# Appendix: Linear-response theory of apparent dose-rate dependence

## 1. Premises and conventions

A p-channel metal–oxide–semiconductor transistor serves as a dosimeter. Its reading is the downward displacement of the threshold voltage,

$$\Delta V(t)=V_{\rm th}(0)-V_{\rm th}(t),$$

which is positive when radiation leaves net positive charge in the gate oxide. Fading is the decrease of $\Delta V$ with time after the dose has been delivered. Dose is the energy absorbed per unit mass, in gray (1 Gy = 1 J/kg), and $\ln$ is the natural logarithm.

The derivation rests on four premises.

1. **Linearity.** The readings caused by separate portions of dose add, and each is proportional to its portion.
2. **Time invariance.** Gate bias and temperature are the same throughout exposure and storage, so the contribution of a portion of dose depends on its age, the time elapsed since its delivery.
3. **Logarithmic fading.** A unit dose delivered in an instant contributes, at age $u$,
$$h(u)=C-A\ln\frac{u}{t_0},\qquad A>0,\quad C>0. \tag{1}$$
4. **Range of ages.** All ages are below $t_0e^{C/A}$, where $h$ would reach zero.

Here $C$ is the sensitivity at age $t_0$, and $A$ is the sensitivity lost each time the age grows by a factor $e$. Both have the unit volt per gray. The reference time $t_0$ may be chosen freely: for another choice $t_0'$,

$$C-A\ln\frac{u}{t_0}=\left(C-A\ln\frac{t_0'}{t_0}\right)-A\ln\frac{u}{t_0'},$$

so the change is absorbed in the constant, and $A$ stays the same.

Equation (1) is first used for all $u>0$. It grows without bound as $u\to0$, but its integral converges. Section 6 replaces this early part by a plateau.

## 2. Superposition and the mean logarithmic age

Let the dose rate be $R(t')$ for $0\le t'\le T$, with total dose

$$D=\int_0^T R(t')\,dt'.$$

The slice between $t'$ and $t'+dt'$ delivers the dose $R(t')\,dt'$. At the reading time $T$ its age is $T-t'$. By premises 1 and 2 it contributes $h(T-t')R(t')\,dt'$, and the sum over slices is the convolution

$$\Delta V(T)=\int_0^T R(t')\,h(T-t')\,dt'. \tag{2}$$

Inserting (1) and taking the constants out of the integral gives

$$\Delta V(T)=D\left[C-A\,\overline{\ln(u/t_0)}\right],\qquad
\overline{\ln(u/t_0)}=\frac1D\int_0^T R(t')\ln\frac{T-t'}{t_0}\,dt'. \tag{3}$$

The bar denotes an average weighted by dose. If every rate is multiplied by the same factor $\lambda$ at unchanged times, both $D$ and the integral in (3) are multiplied by $\lambda$. The average is unchanged, and so is $\Delta V/D$. The reading per unit dose therefore depends on how the dose is distributed over ages, and not on the magnitude of the rate at a given time pattern.

## 3. Constant-rate exposure

Let $R$ be constant, so that $T=D/R$. With the age $u=T-t'$ as variable, $dt'=-du$ and the limits exchange:

$$\Delta V_{\rm c}(T)=R\int_0^T\left(C-A\ln\frac{u}{t_0}\right)du .$$

An antiderivative of $\ln(u/t_0)$ is $u\ln(u/t_0)-u$, because its derivative is $\ln(u/t_0)+1-1$. At the lower limit it vanishes, since $u\ln u\to0$ as $u\to0$. Hence

$$\int_0^T\ln\frac{u}{t_0}\,du=T\ln\frac{T}{t_0}-T,$$

and, with $RT=D$,

$$\boxed{\;\Delta V_{\rm c}(T)=D\left[C+A-A\ln\frac{T}{t_0}\right]\;} \tag{4}$$

The term $+A$ arises because the dose has ages spread uniformly from 0 to $T$, and the mean of $\ln(u/t_0)$ over this range is $\ln(T/t_0)-1$.

At fixed total dose, substituting $T=D/R$ into (4) gives the reading at the end of exposure as a function of rate:

$$\Delta V_{\rm c}=D\left[C+A+A\ln\frac{Rt_0}{D}\right],\qquad
\left.\frac{\partial\Delta V_{\rm c}}{\partial\ln R}\right|_D=AD. \tag{5}$$

End-of-exposure readings thus rise with the logarithm of the rate, although $h$ contains no rate. The dependence enters through the duration $D/R$.

## 4. Short exposure annealed to the same time

Now let the whole dose be delivered in an instant at $t'=0$ and read at the same time $T$. All of it has age $T$, so

$$\Delta V_{\rm s}(T)=D\,h(T)=D\left[C-A\ln\frac{T}{t_0}\right]. \tag{6}$$

Subtracting (6) from (4) gives

$$\boxed{\;\Delta V_{\rm c}(T)-\Delta V_{\rm s}(T)=AD\;} \tag{7}$$

The difference contains neither $T$ nor $R$. The constant-rate reading is the larger one because part of its dose is younger than $T$.

The age at which the instantaneous dose gives the constant-rate reading follows from $h(u_*)=C+A-A\ln(T/t_0)$. Cancelling $C$ and dividing by $-A$ leaves $\ln(u_*/t_0)=\ln(T/t_0)-1$, or

$$u_*=\frac{T}{e}. \tag{8}$$

## 5. Short exposure of finite duration

Let the dose $D$ be delivered at the constant rate $D/\tau$ during $0\le t'\le\tau$, with $\tau<T$, and let the device then be stored until $T$. The ages at the reading run from $T-\tau$ to $T$, so (2) becomes

$$\Delta V_\tau(T)=\frac{D}{\tau}\int_{T-\tau}^{T}\left(C-A\ln\frac{u}{t_0}\right)du .$$

The antiderivative of Section 3 gives

$$\Delta V_\tau(T)=D\left[C+A-\frac{A}{\tau}\left(T\ln\frac{T}{t_0}-(T-\tau)\ln\frac{T-\tau}{t_0}\right)\right].$$

Put $s=\tau/T$ and write $\ln[(T-\tau)/t_0]=\ln(T/t_0)+\ln(1-s)$. The terms in $\ln(T/t_0)$ combine to $\tau\ln(T/t_0)$, and

$$\Delta V_\tau(T)=\Delta V_{\rm c}(T)-AD\,g(s),\qquad g(s)=-\frac{1-s}{s}\ln(1-s). \tag{9}$$

As $s\to0$, $\ln(1-s)/s\to-1$ and $g\to1$, which recovers (7). As $s\to1$, $g\to0$, and the two exposures coincide. Between these limits

$$g'(s)=\frac{\ln(1-s)+s}{s^2}<0,$$

because $\ln(1-s)=-\int_0^s dx/(1-x)<-s$ for $0<s<1$. The difference between the two readings at the common time $T$ therefore lies between 0 and $AD$.

If the short exposure is instead read as soon as it ends, (4) applies with $T$ replaced by $\tau$, and

$$\Delta V_\tau(\tau)-\Delta V_{\rm c}(T)=AD\ln\frac{T}{\tau}. \tag{10}$$

The sign is opposite to that after annealing. Read at its end, the fast exposure gives more than the slow one; read at $T$, it gives less. The same kernel produces both results, so within the premises the apparent rate effect is a time effect.

## 6. A bounded response at early ages

Suppose that $h$ stays at the value $h(t_1)$ for all ages below some $t_1\le T$ and follows (1) afterwards. The constant-rate reading is then lowered by

$$R\int_0^{t_1}\left[h(u)-h(t_1)\right]du=-RA\int_0^{t_1}\ln\frac{u}{t_1}\,du=RAt_1=AD\,\frac{t_1}{T}. \tag{11}$$

The reading of the annealed short exposure is unchanged if $T-\tau\ge t_1$, since all its ages then lie in the logarithmic range. For an instantaneous dose, (7) becomes $AD(1-t_1/T)$, which tends to $AD$ as $t_1/T\to0$. For a short exposure read at its end, the lowering is $AD\,t_1/\tau$, provided $t_1\le\tau$.

## 7. Illustration: a p-channel dosimeter over five years

Consider a model dosimeter that receives a total dose of 10 Gy at constant rate during 5 years, with one year taken as 31557600 s. The assumed response parameters are $C=$ 20 mV/Gy at $t_0=$ 1 s and $A=$ 0.4 mV/Gy. The early plateau is assumed to end at $t_1=$ 1 s. A second, identical device receives the same dose in 1000 s, starting at the same moment, and is stored under the same bias and temperature.

The exposure time is $T=$ 1.58 × 10⁸ s, so $\ln(T/t_0)=$ 18.88. The kernel would reach zero at the age $t_0e^{C/A}=$ 5.18 × 10²¹ s, which is later than $T$, so premise 4 holds. The two dose rates differ by the factor $T/\tau=$ 1.58 × 10⁵.

**Slow exposure, read at its end.** Equation (4) gives

$$\Delta V_{\rm c}(T)=128.5\ \text{mV}.$$

**Fast exposure, read at its end.** Equation (4) with $T$ replaced by $\tau$ gives

$$\Delta V_\tau(\tau)=176.4\ \text{mV}.$$

This exceeds the slow reading by 47.9 mV, in agreement with (10).

**Fast exposure, annealed to five years.** Equation (9) gives

$$\Delta V_\tau(T)=124.5\ \text{mV}.$$

This is below the slow reading by 4.0 mV, which is $AD$ to the printed precision.

How does the comparison with the slow exposure change when the other exposure lasts longer than 1000 s? The plot shows $\Delta V_\tau(\tau)$ and $\Delta V_\tau(T)$ against the duration $\tau$, with the dose of 10 Gy, the time $T$ of five years and the response parameters held fixed. The reading at the end of exposure falls in proportion to $\ln\tau$ towards the slow reading from above, while the annealed reading stays almost constant below it and rises to meet it only when $\tau$ becomes comparable with $T$.

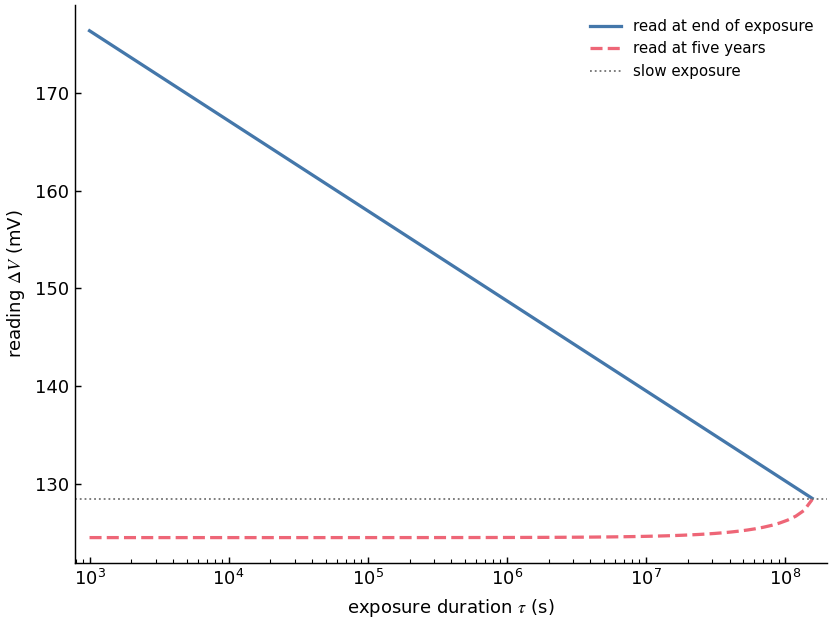

By (11), the plateau lowers the slow reading by 2.5 × 10⁻⁸ mV and the fast end-of-exposure reading by 0.0040 mV. Both are below half a unit of the last printed digit of the readings.

The choice of calibration time fixes the dose that would be inferred from the slow device. Dividing its reading by the sensitivity $\Delta V_\tau(\tau)/D$ yields an apparent dose of 7.29 Gy. Dividing by the annealed sensitivity $\Delta V_\tau(T)/D$ yields 10.3 Gy. By (8), an instantaneous calibration dose read at the age $T/e=$ 1.84 years has the sensitivity of the five-year exposure, and returns the delivered 10 Gy.